An electron in the potential $x^2/2+x^4/2$ (atomic units) gets the trial wave function $e^{-p_1x^2-p_2x^4}$. Stochastic reconfiguration lowers its energy step by step. For a single parameter $p$, the step $\delta p$ solves

$$S\,\delta p=-\tau g,$$

where $S$ measures how strongly the wave function responds to $p$, $g$ is half the energy slope, and $\tau=0.05$ sets the step length. For stability, $S$ is enlarged: either to $S+\varepsilon$ (identity shift) or to $(1+\varepsilon)S$ (diagonal scaling), with $\varepsilon=0.01$.

**Claim.** Only diagonal scaling ignores the choice of units.

**Proof.** Write $p=d\,q$, with $q$ the value in the new unit. By the chain rule, $g$ becomes $dg$ and $S$ becomes $d^2S$. Solve for $\delta q$, then convert back with $\delta p=d\,\delta q$:

$$\delta p_{\text{diagonal}}=\frac{-\tau g}{(1+\varepsilon)S},\qquad \delta p_{\text{identity}}=\frac{-\tau g}{S+\varepsilon/d^2}.$$

In the first, $d$ has gone. With two parameters the equations are coupled, but each $d$ cancels in the same way. ∎

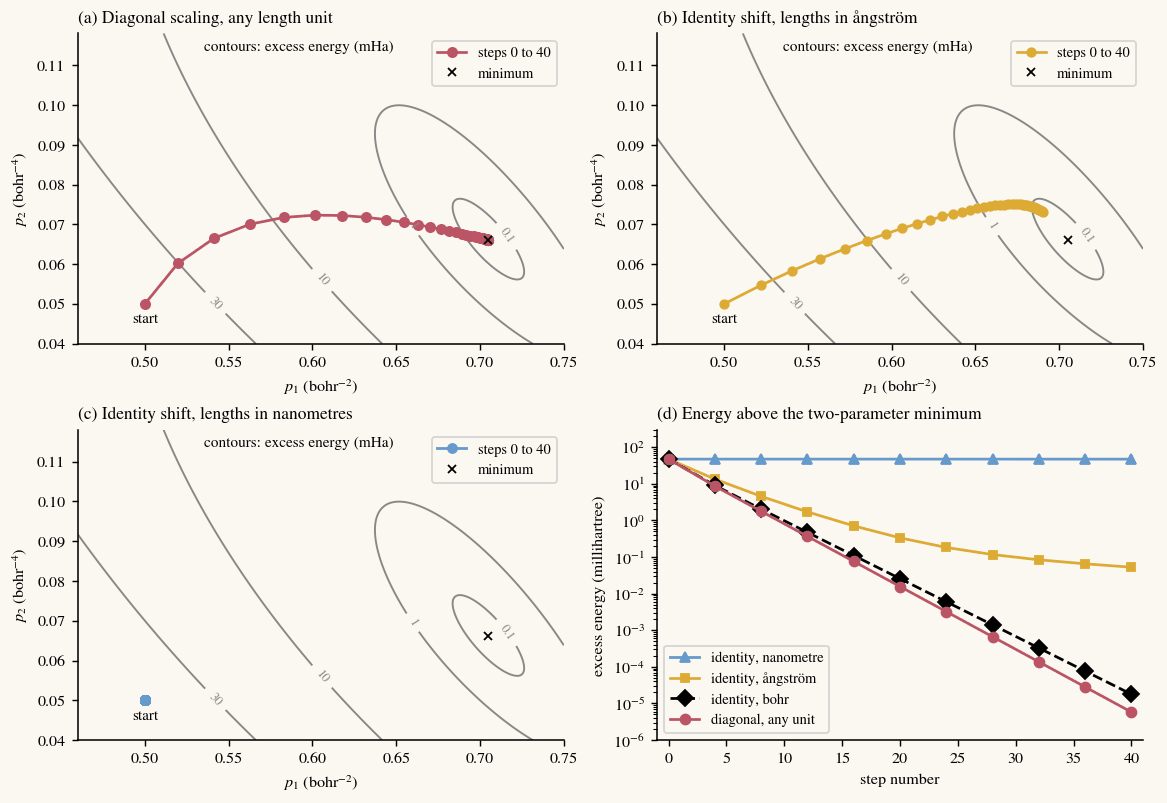

**Test 1: nanometres.** One bohr is $0.0529$ nm and $p_1$ is an inverse length squared, so $d=0.0529^2$ and the shift becomes $\varepsilon/d^2\approx1300$. At the start $S=0.29$ and $g=-0.24$, so

$$\delta p_1\approx\frac{0.05\times0.24}{1300}\approx9\times10^{-6}.$$

Panel (c) holds 41 markers; now you know why they look like one. Divide the horizontal distance from there to the cross by this step: at the starting pace, the journey takes over twenty thousand steps.

**Test 2: ångström.** Now the shifts are $0.13$ for $p_1$, against $S=0.29$, and $1.6$ for $p_2$, against $S=1.6$. The brake is relatively harder on $p_2$, so the path should set off at a flatter angle. Compare the first segments in (a) and (b).

Near the end, $p_1$ must rise while $p_2$ falls. The two changes nearly cancel in the wave function, so its response is weak and the added shift dominates: the yellow markers crowd together short of the cross. In (d), go left from the last yellow square until you meet the red line: diagonal scaling had reached that energy in fewer than half as many steps.